# Box–Cox profile likelihood for off-state leakage of IGZO transistors

## Problem

Ten test structures with indium gallium zinc oxide (IGZO) transistors are read at one common off-state bias. Five come from process split A and five from split B. The readings of the off-state current $I$ are invented for this exercise.

| Structure | Split A, $I$ in pA | Split B, $I$ in pA |
|---|---|---|
| 1 | 0.6 | 2.1 |
| 2 | 1.4 | 4.4 |
| 3 | 2.1 | 6.3 |
| 4 | 3.2 | 9.0 |
| 5 | 4.6 | 13.2 |

Let $y_i=I_i/I_0$ with the reference current $I_0$ = 1 pA, so that $y_i$ is a positive pure number. The Box–Cox transform is

$$
y^{(\lambda)}=\frac{y^{\lambda}-1}{\lambda}\quad(\lambda\neq0),\qquad y^{(0)}=\ln y .
$$

The model takes the readings as independent. On the transformed scale each split has its own mean, and both splits share one variance $\sigma^2$. The exponent $\lambda$ is common to all readings.

1. Derive the profile log-likelihood of $\lambda$ from the normal density of $y^{(\lambda)}$, including the Jacobian.
2. Show that for this model it is strictly concave in $\lambda$.
3. Find the estimate $\hat\lambda$ and the set of exponents whose relative profile likelihood is at least 0.1. Decide whether the untransformed current ($\lambda=1$) and its logarithm ($\lambda=0$) belong to this set.
4. Take $\lambda=0$. Estimate the median leakage of each split, the ratio of the medians and the mean leakage of each split.
5. Replace $I_0$ by 1 nA. Show that $\hat\lambda$ stays the same, and that the ranking of $\lambda=0$ and $\lambda=1$ would change if the Jacobian were left out.

## Solution

### 1. The profile log-likelihood

**Density of a reading.** Let $\mu_i$ be the mean of $y_i^{(\lambda)}$, equal to $\mu_A$ or $\mu_B$. The derivative of the transform is

$$
\frac{d y^{(\lambda)}}{dy}=y^{\lambda-1}>0 ,
$$

for $\lambda=0$ as well, where it is $1/y$. The change of variable from $y^{(\lambda)}$ to $y$ therefore gives the density

$$
f(y_i)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\!\left[-\frac{(y_i^{(\lambda)}-\mu_i)^2}{2\sigma^2}\right]y_i^{\lambda-1}.
$$

**Convention for $\lambda\ne0$.** For $\lambda>0$ the transform takes values above $-1/\lambda$, while a normal variable takes values on the whole line. The integral of $f$ over $y>0$ is then $\Phi\big((\mu_i+1/\lambda)/\sigma\big)$, where $\Phi$ is the standard normal distribution function. For $\lambda<0$ the transform stays below $-1/\lambda$, and the integral is $\Phi\big(-(\mu_i+1/\lambda)/\sigma\big)$. For $\lambda=0$ the integral is 1. The Box–Cox likelihood uses $f$ as written, without division by this integral. It is a working likelihood for $\lambda\neq0$, and all likelihoods below are meant in this sense.

**Log-likelihood.** With $n$ independent readings the logarithm of the product of the densities is

$$
\ln L=-\frac n2\ln(2\pi)-\frac n2\ln\sigma^2-\frac{1}{2\sigma^2}\sum_i\big(y_i^{(\lambda)}-\mu_i\big)^2+(\lambda-1)\sum_i\ln y_i .
$$

**Maximum over the means.** At fixed $\lambda$ and $\sigma^2$ the means enter through the sum of squares alone. It is smallest when $\mu_A$ and $\mu_B$ equal the averages of $y^{(\lambda)}$ in their splits. The smallest value is the residual sum of squares $\mathrm{RSS}(\lambda)$. It is positive, because the readings within a split differ and the transform is strictly increasing.

**Maximum over the variance.** The derivative with respect to $\sigma^2$ is

$$
\frac{\partial\ln L}{\partial\sigma^2}=-\frac{n}{2\sigma^2}+\frac{\mathrm{RSS}(\lambda)}{2\sigma^4}.
$$

It is positive for $\sigma^2<\mathrm{RSS}/n$ and negative for $\sigma^2>\mathrm{RSS}/n$. The maximum lies at $\hat\sigma^2(\lambda)=\mathrm{RSS}(\lambda)/n$, where the quadratic term equals $-n/2$. Hence

$$
\ln L_{\max}(\lambda)=\ell(\lambda)-\frac n2\,[\ln(2\pi)+1],
$$

$$
\boxed{\;\ell(\lambda)=-\frac n2\ln\frac{\mathrm{RSS}(\lambda)}{n}+(\lambda-1)\,S,\qquad S=\sum_i\ln y_i\;}
$$

Since $y^\lambda=e^{\lambda\ln y}$, the quotient $(y^\lambda-1)/\lambda$ tends to $\ln y$ as $\lambda\to0$. The formula thus passes continuously through $\lambda=0$, where RSS is computed from the logarithms.

### 2. Strict concavity

Within a split of $m=5$ readings, the sum of squared deviations from the average equals the sum of squared differences over all pairs, divided by $m$. Therefore

$$
\mathrm{RSS}(\lambda)=\frac1m\sum_{\text{pairs}}\big(y_i^{(\lambda)}-y_j^{(\lambda)}\big)^2 ,
$$

where both members of a pair belong to the same split. With $d=\ln(y_i/y_j)$, each squared difference is

$$
\big(y_i^{(\lambda)}-y_j^{(\lambda)}\big)^2=(y_iy_j)^{\lambda}\left[\frac{2\sinh(\lambda d/2)}{\lambda}\right]^2\equiv e^{g(\lambda)} .
$$

The factor $(y_iy_j)^\lambda$ contributes a linear term to $g$, which drops out of the second derivative:

$$
g''(\lambda)=2\left[\frac1{\lambda^2}-\frac{d^2}{4\sinh^2(\lambda d/2)}\right].
$$

For $d\ne0$ and $\lambda\neq0$ this is positive, because $|\sinh t|>|t|$ for $t\neq0$. At $\lambda=0$ its limit is $d^2/6$, which is positive too.

Now number the pairs by $k$ and set $w_k=e^{g_k}/\sum_j e^{g_j}$. These weights are positive and add up to 1. Differentiating the logarithm of the sum twice gives

$$
\frac{d^2}{d\lambda^2}\ln\sum_k e^{g_k}=\sum_k w_k g_k''+\sum_k w_k\Big(g_k'-\sum_j w_jg_j'\Big)^2>0 .
$$

So $\ln\mathrm{RSS}(\lambda)$ is strictly convex. The Jacobian term is linear in $\lambda$, and consequently $\ell(\lambda)$ is strictly concave. Two consequences are used below:

- A zero of $\ell'(\lambda)$ is the unique global maximum.
- The exponents with $\ell(\lambda)$ above a given level form one interval.

### 3. Estimate and likelihood interval

**Equation for the maximum.** Let $r_i$ be the residual of $y_i^{(\lambda)}$ from its split average. The residuals add up to zero in each split, so the derivatives of the averages drop out:

$$
\frac{d\,\mathrm{RSS}}{d\lambda}=2\sum_i r_i\,\frac{\partial y_i^{(\lambda)}}{\partial\lambda},\qquad
\frac{\partial y_i^{(\lambda)}}{\partial\lambda}=\frac{y_i^\lambda\ln y_i-y_i^{(\lambda)}}{\lambda}.
$$

For the same reason $\sum_i r_iy_i^{(\lambda)}=\mathrm{RSS}$. Inserting both into $\ell'$ gives, for $\lambda\neq0$,

$$
\ell'(\lambda)=S+\frac n\lambda-\frac{n}{\lambda\,\mathrm{RSS}(\lambda)}\sum_i r_i\,y_i^\lambda\ln y_i .
$$

**Numbers.** The data give $S$ = 12.098. The derivative is 1.03 at $\lambda=1/10$ and −2.80 at $\lambda=1/2$. The change of sign brackets the zero, and solving $\ell'(\lambda)=0$ numerically yields

$\hat\lambda$ = 0.201.

The following table splits $\ell$ into its two terms. The relative profile likelihood is $R(\lambda)=\exp[\ell(\lambda)-\ell(\hat\lambda)]$.

| $\lambda$ | $\mathrm{RSS}(\lambda)$ | $-(n/2)\ln(\mathrm{RSS}/n)$ | $(\lambda-1)S$ | $\ell(\lambda)$ | $R(\lambda)$ |
|---|---|---|---|---|---|
| $-1$ | 1.467 | 9.597 | -24.197 | -14.599 | 0.00119 |
| $-1/2$ | 2.097 | 7.810 | -18.147 | -10.337 | 0.0843 |
| $0$ | 4.469 | 4.027 | -12.098 | -8.071 | 0.813 |
| $\hat\lambda$ | 6.979 | 1.798 | -9.663 | -7.864 | 1 |
| $1/2$ | 15.67 | -2.244 | -6.049 | -8.294 | 0.651 |
| $1$ | 83.51 | -10.612 | 0 | -10.612 | 0.0641 |

**Interval.** The condition $R(\lambda)\ge\rho$ with $\rho$ = 0.1 reads

$$
\ell(\lambda)\ge\ell(\hat\lambda)+\ln\rho .
$$

Its two boundary points follow from the equality, solved once on each side of $\hat\lambda$. The interval runs from −0.475 to 0.926.

**Decision.** The value $\lambda=0$ lies inside the interval, with $R(0)$ = 0.813. The value $\lambda=1$ lies outside, with $R(1)$ = 0.0641. Under the stated criterion the logarithm of the leakage current is retained and the untransformed current is rejected. The threshold defines a likelihood interval; no coverage probability has been assigned to it.

Which exponents reach the threshold, and are $\lambda=0$ and $\lambda=1$ among them? The figure shows $R(\lambda)$ for the ten readings, with the threshold $\rho$ = 0.1 as a horizontal line. The curve has a single maximum and lies far above the threshold at $\lambda=0$, but has already dropped just below it at $\lambda=1$.

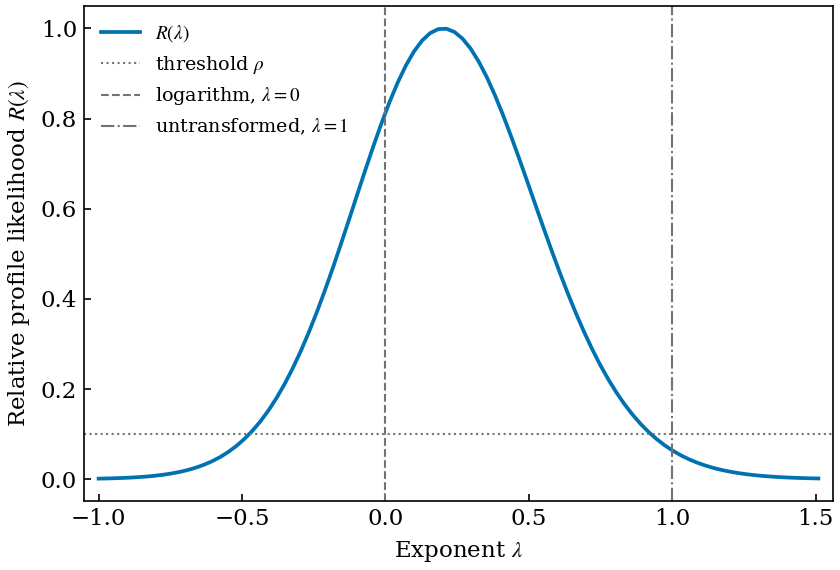

### 4. Leakage on the logarithmic scale

With $\lambda=0$ the model states that $\ln(I/I_0)$ is normal with mean $\mu_A$ or $\mu_B$ and variance $\sigma^2$. The median of $\ln(I/I_0)$ is its mean. The exponential function is increasing, so the median current is

$$
I_{\rm med}=I_0\,e^{\mu}.
$$

The maximum-likelihood estimate of $\mu$ is the average of $\ln y$ in the split. The estimated median is therefore the geometric mean of the five currents:

- Split A: average logarithm 0.651, median 1.92 pA.
- Split B: average logarithm 1.77, median 5.86 pA.

The ratio of the medians, B to A, is $e^{\hat\mu_B-\hat\mu_A}$ = 3.06. The reference current cancels in it.

For the mean current, write $\ln(I/I_0)=\mu+\sigma z$ with $z$ standard normal. Completing the square in the exponent gives

$$
\langle I\rangle=I_0e^{\mu}\int_{-\infty}^{\infty}\frac{e^{\sigma z-z^2/2}}{\sqrt{2\pi}}\,dz
=I_0e^{\mu+\sigma^2/2}.
$$

The estimated variance is $\hat\sigma^2=\mathrm{RSS}(0)/n$ = 0.447, a pure number. The factor between mean and median is then $e^{\hat\sigma^2/2}$ = 1.25, the same for both splits. The estimated mean leakage is 2.40 pA for split A and 7.33 pA for split B.

### 5. Change of the reference current

A new reference current multiplies every $y_i$ by one factor $c$. In a difference of two transformed readings the constant $-1/\lambda$ cancels, so each difference is multiplied by $c^\lambda$. The pair formula of part 2 then gives

$$
\mathrm{RSS}(\lambda)\;\to\;c^{2\lambda}\,\mathrm{RSS}(\lambda),\qquad S\;\to\;S+n\ln c .
$$

The profile log-likelihood becomes

$$
\ell(\lambda)-n\lambda\ln c+(\lambda-1)\,n\ln c=\ell(\lambda)-n\ln c .
$$

The added term does not depend on $\lambda$. The estimate $\hat\lambda$, the function $R(\lambda)$ and the interval of part 3 are unchanged.

For the step from 1 pA to 1 nA the factor is $c=I_0/I_0'$ = 0.00100, where $I_0'$ is the new reference current. The comparison of the two exponents is as follows.

| Reference current | $\mathrm{RSS}(0)$ | $\mathrm{RSS}(1)$ | $\ell(0)-\ell(1)$ with Jacobian | The same without Jacobian |
|---|---|---|---|---|
| 1 pA | 4.47 | 83.5 | 2.540 | 14.639 |
| 1 nA | 4.47 | 8.35 × 10⁻⁵ | 2.540 | -54.439 |

Without the Jacobian, the logarithm ranks first when the currents are expressed in pA, and the untransformed current ranks first when they are expressed in nA. The data are the same in both rows, so this ranking reflects the choice of unit. With the Jacobian the difference has the same value in both rows and favours the logarithm.

## Results

- Profile log-likelihood: $\ell(\lambda)=-\frac n2\ln[\mathrm{RSS}(\lambda)/n]+(\lambda-1)\sum_i\ln y_i$, up to a constant independent of $\lambda$.
- Estimate: $\hat\lambda$ = 0.201, with a likelihood interval from −0.475 to 0.926 at the threshold 0.1.
- Decision: $\lambda=0$ is retained and $\lambda=1$ is rejected.
- Median leakage: 1.92 pA for split A and 5.86 pA for split B, a ratio of 3.06.
- Mean leakage: 2.40 pA for split A and 7.33 pA for split B.